# Natural length of a solid gate-all-around memory cell

## Problem

A memory string contains a solid cylindrical silicon channel of radius $R$. A dielectric of thickness $t$ surrounds it, and a gate encloses the dielectric. The neighbouring cells disturb the potential at the two edges of the gate. How far does the disturbance reach along the axis, and how much of it arrives under the middle of the gate?

| Quantity | Symbol | Value |
|---|---|---|
| channel radius | $R$ | 4 nm |
| oxide thickness | $t$ | 12 nm |
| gate length | $L$ | 30 nm |
| acceptor density, fully ionised | $N$ | 10¹⁷ cm⁻³ |
| relative permittivity of silicon | $\varepsilon_s/\varepsilon_0$ | 11.7 (compiled value at 300 K, Ioffe Institute) |
| relative permittivity of the model oxide | $\varepsilon_{ox}/\varepsilon_0$ | 3.9 (assumed) |
| axis disturbance at a gate edge | $\delta_0$ | 0.5 V |
| target disturbance | $\delta_1$ | 0.01 V |

The bulk permittivity of silicon is assigned to the wire.

(a) Derive the natural length $\lambda$ from a parabolic radial potential and a coaxial dielectric, and evaluate it.

(b) Under a gate that extends far from one disturbed edge, find the distance at which the axis disturbance has fallen from $\delta_0$ to $\delta_1$.

(c) For the gate of length $L$ with $\delta_0$ at both edges, find the disturbance on the axis at mid-gate.

(d) Remove the two approximations of part (a) one after the other, and find what each does to $\lambda$.

## Conventions and premises

The coordinate $r$ runs outward from the axis and $z$ runs along the string. The electrostatic potential is $\phi(r,z)$, and $q$ is the positive elementary charge. The potential at the outer face of the dielectric is $V$, the gate voltage minus the flat-band voltage. It is uniform in $z$ under the gate.

The channel is fully depleted and its mobile charge is set to zero, so its charge density is $-qN$. The dielectric and its interface with silicon hold no charge. Poisson's equation in the channel is then

$$\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{\partial^2\phi}{\partial z^2}=\frac{qN}{\varepsilon_s}.$$

## Solution

### (a) The natural length

**Radial shape.** Axial symmetry and a smooth potential exclude a term linear in $r$. The parabolic ansatz is therefore

$$\phi(r,z)=\phi_c(z)+a(z)\,r^2,$$

where $\phi_c$ is the potential on the axis. The surface potential is $\phi_c+aR^2$, and the radial slope at the surface is $2aR$.

**Coaxial dielectric.** Neglect the axial field in the oxide. With no charge there, Gauss's law makes $r\,\partial\phi/\partial r$ independent of $r$. Integration from $R$ to $R+t$ gives the slope on the oxide side of the interface:

$$\left.\frac{\partial\phi}{\partial r}\right|_{R^+}=\frac{V-\phi(R,z)}{R\,G},\qquad G=\ln\left(1+\frac{t}{R}\right).$$

**Matching at the interface.** The normal displacement is continuous:

$$2\varepsilon_s aR=\frac{\varepsilon_{ox}}{RG}\left(V-\phi_c-aR^2\right).$$

Collecting the terms in $a$ gives

$$a=\frac{V-\phi_c}{R^2+2\varepsilon_sR^2G/\varepsilon_{ox}}.$$

**Poisson's equation on the axis.** The radial part of the Laplacian of $ar^2$ is $4a$. At $r=0$ Poisson's equation becomes $\phi_c''+4a=qN/\varepsilon_s$, or

$$\frac{d^2\phi_c}{dz^2}-\frac{\phi_c-V}{\lambda^2}=\frac{qN}{\varepsilon_s},$$

$$\boxed{\lambda^2=\frac{R^2}{4}+\frac{\varepsilon_sR^2}{2\varepsilon_{ox}}\ln\left(1+\frac{t}{R}\right)}$$

Both terms have the unit of length squared, because the permittivities enter as a ratio.

**Check with a uniform string.** If nothing depends on $z$, Gauss's law gives the slope $qNr/(2\varepsilon_s)$ in silicon and $qNR^2/(2\varepsilon_{ox}r)$ in oxide. Integrating from the axis to the gate yields

$$V-\phi_c=\frac{qNR^2}{4\varepsilon_s}+\frac{qNR^2G}{2\varepsilon_{ox}}=\frac{qN\lambda^2}{\varepsilon_s}.$$

The differential equation for $\phi_c$ gives the same result when $\phi_c''=0$.

**Numbers.** The logarithm is $G=$ 1.39. The two contributions are:

- silicon: $R^2/4=$ 4 nm²
- dielectric: $\varepsilon_sR^2G/(2\varepsilon_{ox})=$ 33.3 nm²

Their sum is $\lambda^2=$ 37.3 nm², so

**λ = 6.11 nm.**

The dielectric contribution is the larger one. The dopants lower the axis potential of a uniform string below $V$ by $qN\lambda^2/\varepsilon_s=$ 5.76 mV.

### (b) Reach of one disturbed edge

Let $\phi_L=V-qN\lambda^2/\varepsilon_s$ be the axis potential of the uniform string. The disturbance $\delta=\phi_c-\phi_L$ obeys

$$\frac{d^2\delta}{dz^2}=\frac{\delta}{\lambda^2}.$$

With the edge at $z=0$, the solution that vanishes far under the gate is $\delta=\delta_0e^{-z/\lambda}$. Setting $\delta=\delta_1$ gives

$$z_1=\lambda\ln\frac{\delta_0}{\delta_1}.$$

The ratio of the two voltages is 50, and its logarithm is 3.91. Multiplication by $\lambda=$ 6.11 nm gives

**z₁ = 23.9 nm.**

The doping has dropped out of $\delta$. It shifts the level to which the axis potential relaxes and leaves the relaxation length unchanged.

### (c) Disturbance at mid-gate

Place $z=0$ at mid-gate, with $\delta(\pm L/2)=\delta_0$. The symmetric solution is

$$\delta(z)=\delta_0\,\frac{\cosh(z/\lambda)}{\cosh(L/2\lambda)},\qquad \delta(0)=\frac{\delta_0}{\cosh(L/2\lambda)}.$$

Here $L/(2\lambda)=$ 2.46, and its hyperbolic cosine is 5.88. Hence

**δ(0) = 85.1 mV.**

An electron has potential energy $-q\phi$. A positive $\delta(0)$ therefore lowers the electron barrier on the axis at mid-gate by 85.1 meV.

### (d) What the two approximations do

Part (a) makes two approximations: a parabola that satisfies Poisson's equation on the axis, and an oxide without axial field. Both can be removed for the disturbance $\psi(r,z)$, the difference between the full potential and that of the uniform string. The dopant charge cancels in this difference, so $\psi$ obeys Laplace's equation and vanishes at the gate.

**Remove the parabola and keep the coaxial oxide.** Insert $\psi=f(r)e^{-z/\lambda}$ into Laplace's equation:

$$f''+\frac{f'}{r}+\frac{f}{\lambda^2}=0.$$

The solution that is finite on the axis is $f=J_0(r/\lambda)$. Write $x=R/\lambda$. The coaxial condition $\varepsilon_sf'(R)=-\varepsilon_{ox}f(R)/(RG)$ becomes

$$\varepsilon_s\,\frac{xJ_1(x)}{J_0(x)}=\frac{\varepsilon_{ox}}{G}.$$

The fraction on the left equals $\sum_n 2x^2/(j_n^2-x^2)$, where $j_n$ are the positive zeros of $J_0$. It rises from zero without bound as $x$ goes from 0 to $j_1$, so one root lies in this interval. This smallest root, $x=$ 0.673, belongs to the slowest decay:

$$\lambda_{\text{coax}}=\frac{R}{x}.$$

With $R=$ 4 nm this is 5.94 nm. The parabola makes the length longer than this by 2.7 %.

**Admit the axial field in the oxide.** The same radial equation now holds in the oxide as well. With $b=R+t$, the oxide solution that vanishes at the gate is proportional to

$$g(r)=J_0\left(\frac r\lambda\right)Y_0\left(\frac b\lambda\right)-Y_0\left(\frac r\lambda\right)J_0\left(\frac b\lambda\right).$$

Continuity of the potential and of the normal displacement at $r=R$ requires, with $\beta=b/R$,

$$\varepsilon_s\frac{J_1(x)}{J_0(x)}=\varepsilon_{ox}\,\frac{J_1(x)Y_0(\beta x)-Y_1(x)J_0(\beta x)}{J_0(x)Y_0(\beta x)-Y_0(x)J_0(\beta x)}.$$

For $\beta=$ 4 a root is $x=$ 0.501, which gives

**λ_full = 7.98 nm.**

This root belongs to the slowest decay, as a count of nodes shows. The product $\beta x=$ 2.01 lies below the first zero of $J_0$, $j_1=$ 2.40. Thus $J_0(r/\lambda)$ has no zero between the axis and the gate. By Sturm's separation theorem $g$ then has at most one zero in that range, and it is the one at the gate. The mode has no node inside the cell, which identifies it as the lowest mode of the radial Sturm–Liouville problem.

**Compare the three lengths.**

| Radial potential in silicon | Axial field in oxide | Natural length |
|---|---|---|
| parabola, matched on the axis | neglected | 6.11 nm |
| Bessel function | neglected | 5.94 nm |
| Bessel function | included | 7.98 nm |

The last two rows differ in one premise. Neglecting the axial oxide field shortens the length by 26 %. The parabola acts in the opposite direction and offsets part of this error. For this cell the boxed formula gives a length that is 23 % below $\lambda_{\text{full}}$.

The parabolic and full curves cross at a thin oxide: to the left of the crossing the boxed formula overestimates the natural length, and to the right it underestimates it. Plotted are the three lengths against the oxide thickness $t$, with $R=$ 4 nm and both permittivities held fixed. The gap between the two Bessel curves, which is the effect of the axial oxide field, widens as the oxide thickens.

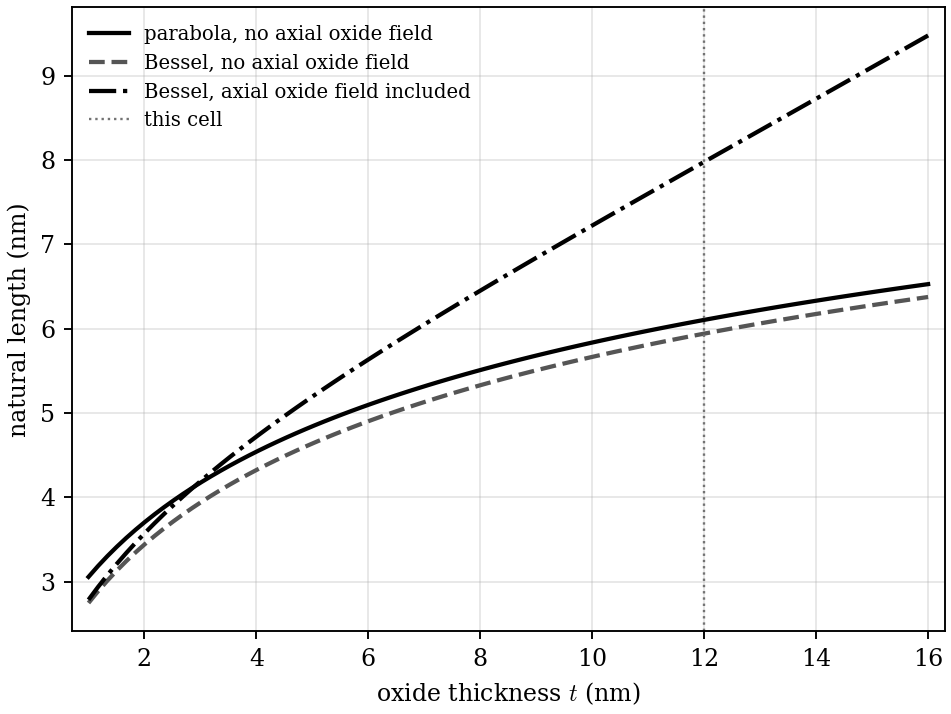

**Consequence for the cell.** Suppose that the disturbance at both gate edges has the radial shape of the lowest full mode and the axis value $\delta_0$. The cosh solution of part (c) then holds with $\lambda_{\text{full}}$ in place of $\lambda$, since it satisfies Laplace's equation and all boundary conditions. The mid-gate disturbance becomes 149 mV, compared with 85.1 mV from the parabolic model. The parabolic length therefore understates the barrier lowering in this cell.

## Results

| Quantity | Parabolic model | Lowest full mode |
|---|---|---|
| natural length | 6.11 nm | 7.98 nm |
| distance from $\delta_0$ to $\delta_1$ | 23.9 nm | 31.2 nm |
| mid-gate axis disturbance | 85.1 mV | 149 mV |

Both columns apply to a depleted channel without mobile charge, a charge-free oxide of the assumed permittivity and a uniform gate potential. The second column also takes the edge disturbance in the shape of the lowest mode.